\section*{Worked problem: the exchange local field and the spin response near $2k_F$}

\subsection*{Problem}

Electrons of density $n$ and mass $m$ occupy one isotropic parabolic band at zero temperature, with equal spin populations and a uniform neutralizing background. They interact through $v(q)=e^2/(\varepsilon_0\varepsilon_r q^2)$ in SI units. A weak static magnetic field of wave number $q$ adds the energy $\sigma\,\delta V$ to an electron of spin $\sigma=\pm1$. The spin response $\chi_-$ and the local-field factor $G_-$ are defined by
\begin{equation}\label{eq:def}
\delta n_\uparrow-\delta n_\downarrow=\chi_-\,\delta V,\qquad
\chi_-=\frac{\chi_0}{1+vG_-\chi_0},
\end{equation}
where $\chi_0$ is the response without interaction.

Consider two model systems. Their parameters are assumed, so the numerical results belong to the models.
\begin{itemize}
\item Model A is an alkali metal standing in for potassium, with $n=1.4 \times 10^{22}\,\mathrm{cm^{-3}}$, $m/m_e=1$ and $\varepsilon_r=1$.
\item Model B is a degenerate n-type semiconductor, with $n=10^{18}\,\mathrm{cm^{-3}}$, $m/m_e=0.1$ and $\varepsilon_r=12$.
\end{itemize}
In both, each electron carries an assumed magnetic moment $\mu_B$.

(a) Derive the local-field factor $G_x$ that reproduces $\chi_-$ to first order in $v$. (b) Find its behavior at small $q$, at large $q$ and near twice the Fermi wave number $k_F$. (c) Set $G_-=G_x$ and evaluate the spin response of both models near $2k_F$.

\subsection*{Solution (a): the first-order local field}

Write $k_F=(3\pi^2n)^{1/3}$, $Q=q/k_F$ and $a=Q/2$, and let $\sum_k$ mean $\int d^3k/(2\pi)^3$. With occupations $n_k$ and energies $E_k=\hbar^2k^2/2m$, define $\Delta n_k=n_k-n_{k+q}$ and $\Delta E_k=E_k-E_{k+q}$. The free response is the Lindhard function,
\begin{equation}\label{eq:lind}
\chi_0=\sum_\sigma\sum_k\frac{\Delta n_k}{\Delta E_k}=-N_0L,\qquad
L=\frac12+\frac{1-a^2}{4a}\,\ell,\qquad
\ell=\ln\left|\frac{1+a}{1-a}\right|,
\end{equation}
where $N_0=mk_F/(\pi^2\hbar^2)$ is the density of states at the Fermi level for both spins.

\paragraph{Self-energy and vertex.}
The two spin densities change oppositely, so their Hartree potentials cancel, while exchange acts within each spin. Let $f_k$ be the induced spin-up density-matrix element between $k$ and $k+q$. It obeys the linearized Hartree--Fock equation
\begin{equation}
\Big[\Delta E_k-\sum_p v(k-p)\,\Delta n_p\Big]f_k
=\Delta n_k\Big[\delta V-\sum_p v(k-p)\,f_p\Big].
\end{equation}
The sum on the left is the exchange self-energy difference, and the sum on the right is the vertex correction. Iterating once from $f_k=\Delta n_k\,\delta V/\Delta E_k$ gives $\chi_-=\chi_0+\chi_1+\dots$, with
\begin{equation}
\chi_1=\sum_\sigma\sum_{k,p}v(k-p)\,\Delta n_k\Delta n_p
\left[\frac1{\Delta E_k^2}-\frac1{\Delta E_k\,\Delta E_p}\right].
\end{equation}
Averaging over the interchange of $k$ and $p$ completes a square:
\begin{equation}\label{eq:chi1}
\chi_1=\frac12\sum_\sigma\sum_{k,p}v(k-p)\,\Delta n_k\Delta n_p
\left(\frac1{\Delta E_k}-\frac1{\Delta E_p}\right)^2 .
\end{equation}
Comparison with the expansion of Eq.~\eqref{eq:def} gives $G_x=-\chi_1/(v\chi_0^2)$.

\paragraph{Scaling.}
Shift both wave vectors by $\mathbf q/2$, measure them in units of $k_F$, and call their components along $\mathbf q$ the heights $z$ and $z'$. Then $\Delta E_k=-\hbar^2k_F^2Qz/m$, and $\Delta n_k$ is the difference of two filled unit spheres centered at $z=a$ and $z=-a$. All dimensional factors cancel:
\begin{equation}\label{eq:J}
G_x=-\frac{J}{64\pi^2L^2},\qquad
J=\int d^3k\,d^3p\,\frac{\Delta n_k\Delta n_p}{|\mathbf k-\mathbf p|^2}
\left(\frac1z-\frac1{z'}\right)^2 .
\end{equation}
Thus $G_x$ is a function of $Q$ alone, independent of density, mass and permittivity. One curve serves both models.

\paragraph{Reduction to one integral.}
Since $\Delta n_k$ is odd in $z$, we fold the region $z<0$ onto $z>0$. Let $\mathcal D$ be the part of $z>0$ where $\Delta n_k=1$. Introduce the volume element $d\mu=d^3k/z^3$ and the distance $\eta$ of hyperbolic half-space, with $\cosh\eta=1+|\mathbf k-\mathbf p|^2/(2zz')$. The mirror image of $\mathbf p$ lies at squared Euclidean distance $|\mathbf k-\mathbf p|^2+4zz'$ from $\mathbf k$, so the direct and mirror terms add up to
\begin{equation}\label{eq:fold}
J=2\int_{\mathcal D}d\mu\int_{\mathcal D}d\mu'\,
\frac{z^2+z'^2-2zz'\cosh\eta}{\sinh^2\eta}.
\end{equation}

Put $c=|1-a^2|^{1/2}$. For $a>1$, $\mathcal D$ is a hyperbolic ball, with radial coordinate $0\le t\le\ell/2$ and polar angle $\theta$. For $a<1$, it is a slab around the hemisphere $|\mathbf k|=c$, with signed distance $|t|\le\ell/2$ from that surface and hyperbolic radius $r$ along it. In both cases $d\mu=w(t)^2\,dt\,dA$, where, with azimuth $\phi$,
\begin{equation}
\begin{aligned}
\text{ball:}\quad & w=\sinh t, & dA&=\sin\theta\,d\theta\,d\phi, & z&=\frac{c}{\cosh t-\sinh t\cos\theta},\\
\text{slab:}\quad & w=\cosh t, & dA&=\sinh r\,dr\,d\phi, & z&=\frac{c}{\cosh t\cosh r-\sinh t}.
\end{aligned}
\end{equation}

Now carry each pair of points through the hyperbolic rigid motions that map $\mathcal D$ onto itself, averaging over $t\to-t$ for the slab. This keeps $\eta$ fixed and performs the $dA$ integral of the first point. Direct integration turns $z^2$ into $Mc^2$ at every $t$, with $M=4\pi$ for the ball and $M=2\pi$ for the slab.

For the mixed term use $zz'=\int_0^1dx\,[x/z+(1-x)/z']^{-2}$. The bracket equals $\nu/z''$, where $z''$ is the height of a point carried along on the geodesic joining the pair, and $\nu^2=1+2x(1-x)(\cosh\eta-1)$. Because
\begin{equation}
\int_0^1\frac{dx}{\nu^2}=\frac{\eta}{\sinh\eta}\equiv g(\eta),
\end{equation}
the product $zz'$ turns into $Mc^2g(\eta)$, and the numerator of Eq.~\eqref{eq:fold} into $2Mc^2(1-\eta\coth\eta)$.

By the hyperbolic law of cosines, the second point has the volume element $2\pi[w(t')/w(t)]\sinh\eta\,d\eta\,dt'$. The distance runs from $|t-t'|$ to $t+t'$ in the ball, and from $|t-t'|$ to infinity in the slab. The $\eta$ integral follows from $(1-\eta\coth\eta)/\sinh\eta=dg/d\eta$. Extending $t$ and $t'$ to negative values for the ball, we obtain in both cases
\begin{equation}\label{eq:double}
G_xL^2=\frac{c^2}{4}\int_{-\ell/2}^{\ell/2}dt\int_{-\ell/2}^{\ell/2}dt'\,w(t)\,w(t')\,g(t-t').
\end{equation}
Integrate over $(t+t')/2$ at fixed $u=|t-t'|$, and use $c^2\sinh\ell=2a$ and $c^2\cosh\ell=1+a^2$. The working formula is
\begin{equation}\label{eq:G}
G_x=\frac1{4L^2}\int_0^\ell u\left\{\left[2a+(1-a^2)(\ell-u)\right]\coth u-1-a^2\right\}du .
\end{equation}

\subsection*{Solution (b): limits and the structure at $2k_F$}

For $a\to0$ we have $\ell\simeq2a$ and $L\to1$. The integrand of Eq.~\eqref{eq:G} approaches $4a-2u$, so $G_x\simeq\frac14\int_0^{2a}(4a-2u)\,du=a^2$.

For $a\to\infty$ we have $\ell\simeq2/a$ and $L\simeq1/(3a^2)$. Expand $g\simeq1-(t-t')^2/6$ in Eq.~\eqref{eq:double}. Since $w$ is odd, the leading contribution comes from the term $tt'/3$, and $G_xL^2\simeq1/(27a^4)$. Hence
\begin{equation}
G_x\simeq\frac{Q^2}{4}\quad(Q\to0),\qquad G_x\to\frac13\quad(Q\to\infty).
\end{equation}

For $a\to1$, $\ell$ diverges and $L\to1/2$. Split $\coth u=1+2/(e^{2u}-1)$ in Eq.~\eqref{eq:G}. The exponential part of the integral tends to $\int_0^\infty4u\,du/(e^{2u}-1)=\pi^2/6$. The rest is $(1-a^2)\ell^3/6-(1-a)^2\ell^2/2$. Therefore
\begin{equation}\label{eq:kink}
G_x=\frac{\pi^2}{6}+\frac{2-Q}{6}\,\ln^3\frac{4}{|2-Q|}+O\big(|2-Q|\,\ell\big).
\end{equation}
The local field is continuous at $Q=2$, where it equals $\pi^2/6$, and its slope tends to $-\infty$ from both sides. Just below $2k_F$ it therefore exceeds $\pi^2/6$.

\subsection*{Solution (c): numbers}

Define the effective Bohr radius $a_B=4\pi\varepsilon_0\varepsilon_r\hbar^2/(me^2)$ and the density parameter $r_s=[3/(4\pi n)]^{1/3}/a_B$. With $G_-=G_x$, Eq.~\eqref{eq:def} gives the response relative to its free long-wavelength value:
\begin{equation}\label{eq:S}
S\equiv-\frac{\chi_-}{N_0}=\frac{L}{1-\lambda G_xL/a^2},\qquad
\lambda=vN_0a^2=\frac1{\pi k_Fa_B}=\left(\frac4{9\pi}\right)^{1/3}\frac{r_s}{\pi}.
\end{equation}
The assumed data give the following scales.
\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Model A & Model B\\
\hline
$k_F$ ($\mathrm{nm^{-1}}$) & $7.46$ & $0.309$\\
$a_B$ (nm) & $0.0529$ & $6.35$\\
$r_s$ & $4.86$ & $0.977$\\
$\lambda$ & $0.807$ & $0.162$\\
$N_0$ ($\mathrm{eV^{-1}\,nm^{-3}}$) & $9.91$ & $0.0411$\\
$v(2k_F)$ ($\mathrm{eV\,nm^3}$) & $0.0814$ & $3.94$\\
\hline
\end{tabular}
\end{center}

At $q=2k_F$, where $\chi_0=-N_0/2$, model A has
\begin{equation}
vG_x\chi_0=-\left(0.0814\,\mathrm{eV\,nm^3}\right)\frac{\pi^2}{6}
\left(4.96\,\mathrm{eV^{-1}\,nm^{-3}}\right)=-0.664.
\end{equation}
Equation~\eqref{eq:def} then yields $\chi_-=-14.7\,\mathrm{eV^{-1}\,nm^{-3}}$. For model B the same product is $-0.133$, and $\chi_-=-0.0237\,\mathrm{eV^{-1}\,nm^{-3}}$. The dimensionless SI spin susceptibility $-\mu_0\mu_B^2\chi_-$ at $2k_F$ is $9.94 \times 10^{-6}$ for A and $1.60 \times 10^{-8}$ for B.

Numerical integration of Eq.~\eqref{eq:G} supplies the neighboring wave numbers.
\begin{center}
\begin{tabular}{ccccc}
\hline
$Q$ & $L$ & $G_x$ & $S$, model A & $S$, model B\\
\hline
$\to0$ & $1$ & $0$ & $5.17$ & $1.19$\\
$1$ & $0.912$ & $0.291$ & $6.31$ & $1.10$\\
$1.8$ & $0.655$ & $1.50$ & $30.3$ & $0.816$\\
$1.9$ & $0.594$ & $1.82$ & $19.0$ & $0.737$\\
$1.95$ & $0.555$ & $1.97$ & $7.78$ & $0.683$\\
$2$ & $1/2$ & $1.64$ & $1.49$ & $0.577$\\
$2.05$ & $0.446$ & $1.02$ & $0.684$ & $0.479$\\
$2.2$ & $0.355$ & $0.710$ & $0.426$ & $0.367$\\
\hline
\end{tabular}
\end{center}

Between $Q=1.95$ and $Q=2.05$, across the singular slope of Eq.~\eqref{eq:kink}, the response drops by a factor of $11.4$ in model A and $1.42$ in model B. Model B decreases from each row to the next, whereas model A has a peak below $2k_F$.

Compared with the free response $L$, the response $S$ is only slightly enhanced in model B ($r_s=0.977$) but strongly enhanced in model A ($r_s=4.86$), as the plot against $Q$ shows on a logarithmic scale. In model A the ratio $S/L$ grows from 5.17 at $Q\to0$ to 46 at $Q=1.8$, near the peak. Both curves fall steeply through $Q=2$ and approach the free response beyond it.

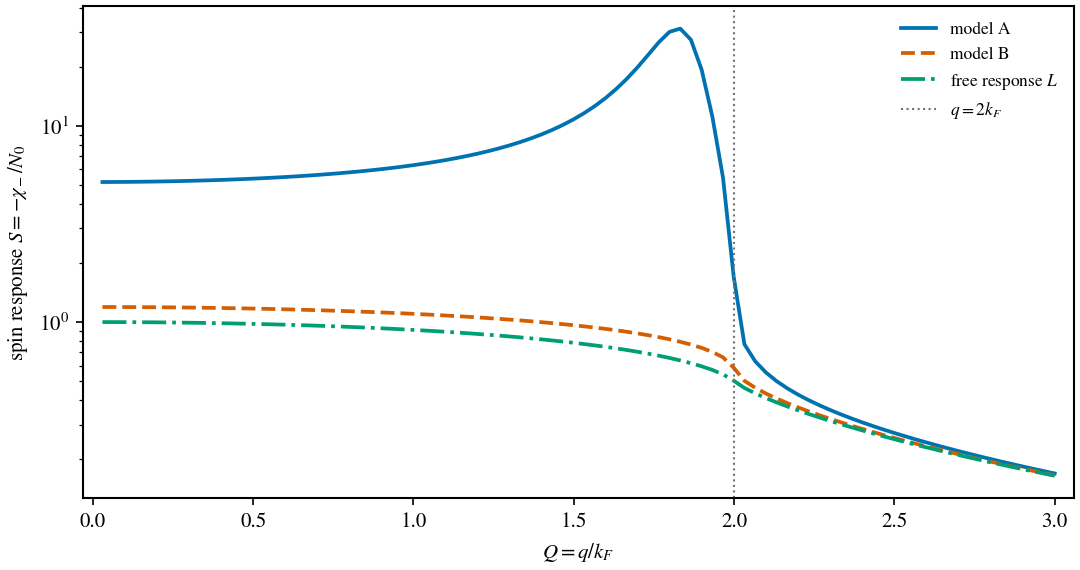

The peak comes from the denominator of Eq.~\eqref{eq:S}. The factor $G_xL/a^2$ tends to $1$ as $Q\to0$ but reaches $1.21$ at $Q=1.8$. At that wave number the denominator vanishes for $r_s=4.97$, below the value $r_s=6.03$ at which it vanishes for $Q\to0$. A positive spin susceptibility with $G_-=G_x$ therefore requires $r_s<4.97$. Model A, with $r_s=4.86$, lies close to this bound: its denominator at $Q=1.8$ is $0.022$, against $0.80$ for model B.